# The accumulation layer at a low-barrier contact

**Student:** A metal on n-type silicon is supposed to push electrons away from the interface. Why should there be an accumulation layer at all?

**Lecturer:** The sign of the band bending depends on the barrier, so we start with what fixes it. These are the premises.

- The metal fills $x<0$ and a uniform n-type semiconductor fills $x\ge 0$. Everything varies with $x$ alone.
- The system is in thermal equilibrium at temperature $T$, so the Fermi level $E_F$ is constant.
- The donors, of density $N_d$, are all ionised. Holes are neglected. The permittivity $\varepsilon$ is constant.
- The electrons obey Boltzmann statistics, $n=N_c\,e^{-(E_c-E_F)/kT}$, with $N_c$ the effective density of states. They respond to the mean electrostatic potential alone.
- Deep in the semiconductor the field vanishes and the material is neutral, so $n\to N_d$.

The barrier $\phi_B$ is an energy, the value of $E_c-E_F$ at $x=0^+$. The elementary charge $q$ is positive, and a positive field points towards increasing $x$.

In the bulk, $n=N_d$ gives $E_c-E_F=kT\ln(N_c/N_d)$. At the interface the density is

$$n_s=N_c\,e^{-\phi_B/kT}. \tag{1}$$

Hence $n_s>N_d$ precisely when

$$\phi_B<kT\ln\frac{N_c}{N_d}. \tag{2}$$

A barrier that satisfies (2) is what I call low. Electrons then accumulate at the contact. A higher barrier gives $n_s<N_d$, which is your case of electrons pushed away.

**Student:** So light doping makes condition (2) easier to meet?

**Lecturer:** Yes. At fixed $N_c$ and $T$, the right side of (2) grows as $N_d$ falls.

## From Poisson's equation to the surface field

**Student:** Then give me the potential. I want to see where each sign comes from.

**Lecturer:** Let $\psi(x)$ be the electrostatic potential, with $\psi\to 0$ in the bulk. The electron has charge $-q$, so $E_c(x)=E_c(\infty)-q\psi(x)$. With the reduced potential $u=q\psi/kT$, the Boltzmann law becomes

$$n(x)=N_d\,e^{u(x)}. \tag{3}$$

At the surface, $u_s=\ln(n_s/N_d)$, which is positive in accumulation. The charge density is $\rho=q(N_d-n)$, and Poisson's equation $\psi''=-\rho/\varepsilon$ gives

$$u''=\frac{e^{u}-1}{L_D^2},\qquad L_D=\sqrt{\frac{\varepsilon kT}{q^2N_d}}. \tag{4}$$

**Student:** That is nonlinear. Don't we have to linearise it?

**Lecturer:** No, because $x$ does not appear explicitly. Multiply (4) by $u'$. Both sides become derivatives:

$$\frac{d}{dx}\left(\frac{u'^2}{2}\right)=\frac{1}{L_D^2}\,\frac{d}{dx}\left(e^{u}-u\right).$$

Integrate from $x$ to infinity, where $u$ and $u'$ vanish:

$$-\frac{u'^2}{2}=\frac{1-(e^{u}-u)}{L_D^2}
\quad\Longrightarrow\quad
u'^2=\frac{2}{L_D^2}\left(e^{u}-u-1\right). \tag{5}$$

The bracket is zero at $u=0$ and has derivative $e^u-1$, which is positive for $u>0$. The bracket is therefore positive for every $u>0$.

**Student:** You still have a square. How do you know which root to take, and that $u$ does not turn around somewhere?

**Lecturer:** Suppose $u$ reached zero at a finite $x$. By (5), $u'$ would vanish there too. The right side of (4) is a smooth function of $u$, so the uniqueness theorem for initial-value problems would force $u=0$ everywhere. That contradicts $u_s>0$.

So $u$ stays positive, and by (5) its slope never vanishes. A continuous slope without zeros keeps one sign. Since $u$ falls from $u_s$ to zero, that sign is negative:

$$u'=-\frac{\sqrt{2(e^{u}-u-1)}}{L_D}. \tag{6}$$

The field is $E=-\psi'=-(kT/q)u'$, which is positive. Squaring it at the surface and inserting $L_D$ gives

$$\boxed{E_s^2=\frac{2kTN_d}{\varepsilon}\left(e^{u_s}-u_s-1\right)} \tag{7}$$

No assumption about the size of $u_s$ was used.

## The charge in the layer

**Student:** A field at one point is not a charge. And the integral of $n$ over an infinite semiconductor diverges, since $n$ tends to $N_d$.

**Lecturer:** It does diverge, so we count the excess over the donors. Integrating $\varepsilon E'=\rho$ from $0^+$ to infinity gives a charge per area of $-\varepsilon E_s$ in the semiconductor. It is negative, as accumulated electrons require. Its magnitude is

$$Q=q\int_0^\infty (n-N_d)\,dx=\varepsilon E_s .$$

To see its size, define the fraction

$$\delta(u)=(1+u)e^{-u}. \tag{8}$$

Then $e^u-u-1=e^u[1-\delta(u)]$. Using $N_de^{u_s}=n_s$ in (7), we get

$$Q=\sqrt{2\varepsilon kTn_s}\,\sqrt{1-\delta(u_s)}. \tag{9}$$

Since $\delta(u)\to0$ as $u\to\infty$, strong accumulation gives

$$\boxed{Q\simeq\sqrt{2\varepsilon kTn_s}\qquad(u_s\gg1)} \tag{10}$$

**Student:** The doping has dropped out of (10). That looks suspicious for a semiconductor.

**Lecturer:** Equation (1) fixes $n_s$ through the barrier, without $N_d$. The doping enters (9) through $\delta(u_s)$, and this factor is what we let go to zero.

## The density profile

**Student:** Then where do the electrons sit? I would guess an exponential with a Debye length built from $n_s$.

**Lecturer:** Let the equation decide. Separating variables in (6) gives the distance at which the reduced potential has fallen to $u$:

$$x(u)=L_D\int_u^{u_s}\frac{dv}{\sqrt{2(e^{v}-v-1)}}. \tag{11}$$

For $v\gg1$ we keep $e^v$ in the root. The resulting approximate distance, marked $a$, is

$$x_a(u)=\frac{L_D}{\sqrt2}\int_u^{u_s}e^{-v/2}\,dv
=\sqrt2\,L_D\left(e^{-u/2}-e^{-u_s/2}\right).$$

Now introduce the length you had in mind,

$$L_s=\sqrt{\frac{\varepsilon kT}{q^2n_s}}=L_D\,e^{-u_s/2}. \tag{12}$$

Since $e^{u_s-u}=n_s/n$, the distance becomes

$$x_a=\sqrt2\,L_s\left(\sqrt{\frac{n_s}{n}}-1\right).$$

Solving for the density gives

$$\boxed{n_a(x)=\frac{n_s}{\left(1+\dfrac{x}{\sqrt2\,L_s}\right)^2}} \tag{13}$$

**Student:** So the length is right, but the exponential is gone. Why?

**Lecturer:** Take the logarithmic slope of (13):

$$-\frac{1}{n_a}\frac{dn_a}{dx}=\frac{2}{\sqrt2\,L_s+x}.$$

An exponential would need a constant here. Instead the slope decreases with $x$: as the density falls, the remaining electrons screen over a longer distance.

An exponential does appear where $u\ll1$. There $e^u-u-1\simeq u^2/2$, and (6) becomes $u'\simeq-u/L_D$. The decay length in that tail is the bulk length $L_D$, not $L_s$.

**Student:** You dropped terms inside a differential equation. Can I check that the profile solves anything?

**Lecturer:** Write $u_a=\ln(n_a/N_d)=u_s-2\ln[1+x/(\sqrt2L_s)]$. Two derivatives give

$$u_a''=\frac{1}{L_s^2}\,\frac{1}{\left(1+x/(\sqrt2L_s)\right)^2}=\frac{e^{u_a}}{L_D^2}.$$

This is (4) without the $-1$, which is the donor term. So (13) is an exact solution of the problem with the donor charge removed. For the doped semiconductor it is an approximation.

**Student:** And does its charge agree with (10), or did the two approximations go different ways?

**Lecturer:** Integrate it. With the donor charge removed, the electrons are the whole charge:

$$q\int_0^\infty n_a\,dx=\sqrt2\,qn_sL_s=\sqrt{2\varepsilon kTn_s}.$$

That is (10). The part between the surface and a depth $X$ is the fraction

$$\frac{X}{X+\sqrt2\,L_s},$$

so half of this charge lies within $X=\sqrt2\,L_s$.

## How far the profile can be trusted

**Student:** "For $u\gg1$" is vague. At large $x$ your profile goes to zero, while the true density goes to $N_d$. I want an error bound.

**Lecturer:** We can derive one. The derivative of (8) is $-ue^{-u}$, so $\delta$ decreases from 1 at $u=0$ towards zero. In (11), write the root as $\sqrt{2e^v[1-\delta(v)]}$. For $u<v<u_s$,

$$1<\frac{1}{\sqrt{1-\delta(v)}}<\frac{1}{\sqrt{1-\delta(u)}}.$$

Multiplying by $L_De^{-v/2}/\sqrt2$ and integrating gives

$$x_a(u)<x(u)<\frac{x_a(u)}{\sqrt{1-\delta(u)}}. \tag{14}$$

**Student:** That compares distances at the same density. I asked about densities at the same distance.

**Lecturer:** Fix $x>0$, let $n$ and $u$ be the true values there, and put $s=\sqrt{1-\delta(u)}$, which is below 1. The left part of (14) says that the true density reaches any given value farther from the contact. Both densities decrease with $x$, so $n>n_a$ at the same $x$.

The right part says $x_a(u)>s\,x$. Therefore

$$\sqrt{\frac{n_s}{n}}=1+\frac{x_a(u)}{\sqrt2L_s}>1+\frac{s\,x}{\sqrt2L_s}>s\left(1+\frac{x}{\sqrt2L_s}\right)=s\sqrt{\frac{n_s}{n_a}}.$$

Squaring and rearranging gives

$$0<1-\frac{n_a(x)}{n(x)}<\delta\big(u(x)\big). \tag{15}$$

**Student:** But the bound contains the true $u$, which I don't know.

**Lecturer:** Since $n>n_a$, we have $u>u_a$. As long as $u_a>0$, the decrease of $\delta$ gives $\delta(u)<\delta(u_a)$. You can therefore evaluate the bound from the profile itself.

The condition $u_a>0$ means $n_a>N_d$, or

$$x<\sqrt2\,(L_D-L_s).$$

Beyond that distance $n_a$ lies below $N_d$, whereas the true density stays above it.

## A model contact on lightly doped n-type silicon

**Student:** Put numbers in. Does a metal contact on lightly doped silicon accumulate electrons?

**Lecturer:** We can answer for a model contact. Take $T=$ 300 K and $N_d=$ 10¹⁴ cm$^{-3}$. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). For the barrier we assume $\phi_B=$ 0.15 eV, and for the effective density of states we assume $N_c=$ 3 × 10¹⁹ cm$^{-3}$. The results belong to this model.

Condition (2) requires a barrier below 0.326 eV. The assumed barrier meets it, so the model contact accumulates electrons. Equations (1), (7), (9), (12) and (13) then give:

| Quantity | Value |
|---|---|
| Surface density $n_s$ | 9.06 × 10¹⁶ cm$^{-3}$ |
| Reduced surface potential $u_s$ | 6.81 |
| Surface potential $\psi_s=kTu_s/q$ | 0.176 V |
| Surface field $E_s$, from (7) | 2.68 × 10⁴ V/cm |
| Surface screening length $L_s$ | 13.6 nm |
| Half-charge depth $\sqrt2L_s$, from (13) | 19.2 nm |
| Bulk Debye length $L_D$ | 409 nm |
| Excess electrons $Q/q$, from (9) | 1.733 × 10¹¹ cm$^{-2}$ |
| Limiting form $\sqrt{2\varepsilon kTn_s}/q$ | 1.741 × 10¹¹ cm$^{-2}$ |

**Student:** The surface is where the electrons are densest. Is Boltzmann statistics still acceptable there?

**Lecturer:** Let us test it for a parabolic band. With $b=\phi_B/kT$, Fermi–Dirac statistics gives

$$n_{FD}=N_c\,\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt t\,dt}{1+e^{t+b}}.$$

For $z=e^{-(t+b)}$ the occupation is $z/(1+z)$, which lies between $z-z^2$ and $z$. The term $z$ integrates to the Boltzmann value $n_s$. The term $z^2$ integrates to $N_ce^{-2b}/2^{3/2}$. Hence

$$0<1-\frac{n_{FD}}{n_s}<\frac{e^{-b}}{2^{3/2}}.$$

For this barrier the bound is 0.11 %. Farther in, $E_c-E_F$ is larger, so the corresponding bound is smaller.

**Student:** And the closed profile? Test it at the half-charge depth.

**Lecturer:** At $x=\sqrt2L_s$, (13) gives $n_a=n_s/4$, which is 2.27 × 10¹⁶ cm$^{-3}$. There $u_a=u_s-\ln4$, and (15) says that $n_a$ is below the true density by less than 2.8 % of the latter.

We can also integrate (11) numerically. The true density falls to $n_s/4$ at 19.38 nm, compared with 19.21 nm from the closed profile. The true distance is the larger one, as (14) demands.

Keeping only $e^v$ in the root of (11) led to the closed profile (13), which is plotted here with the true density from the numerical integration, for the model contact with $\phi_B=$ 0.15 eV, $N_d=$ 10¹⁴ cm$^{-3}$ and $T=$ 300 K. Near the contact the two agree closely. Farther in, the true density levels off towards $N_d$, while $n_a$ keeps falling and crosses $N_d$ at 559 nm.

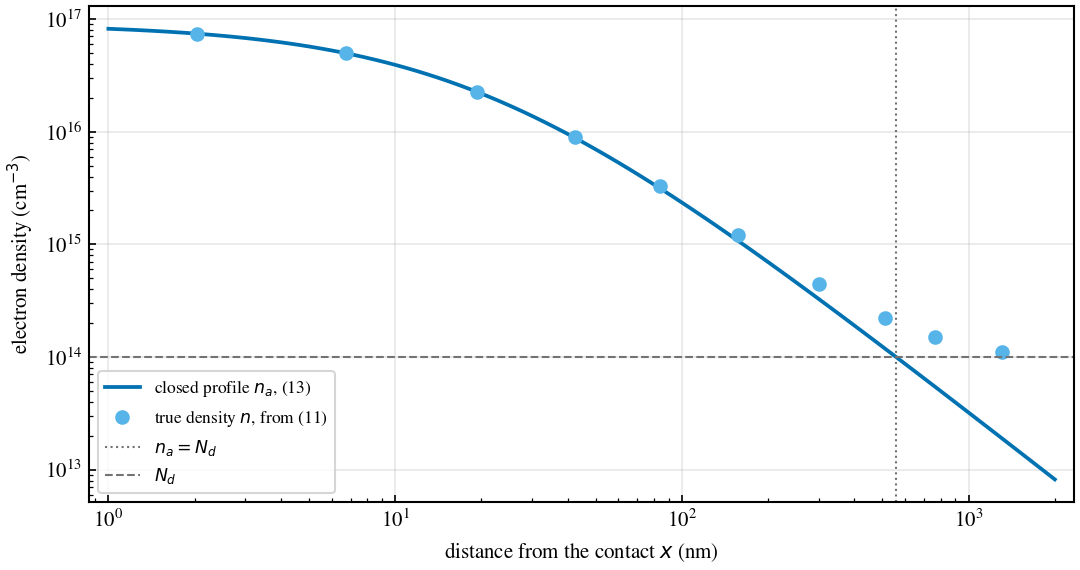

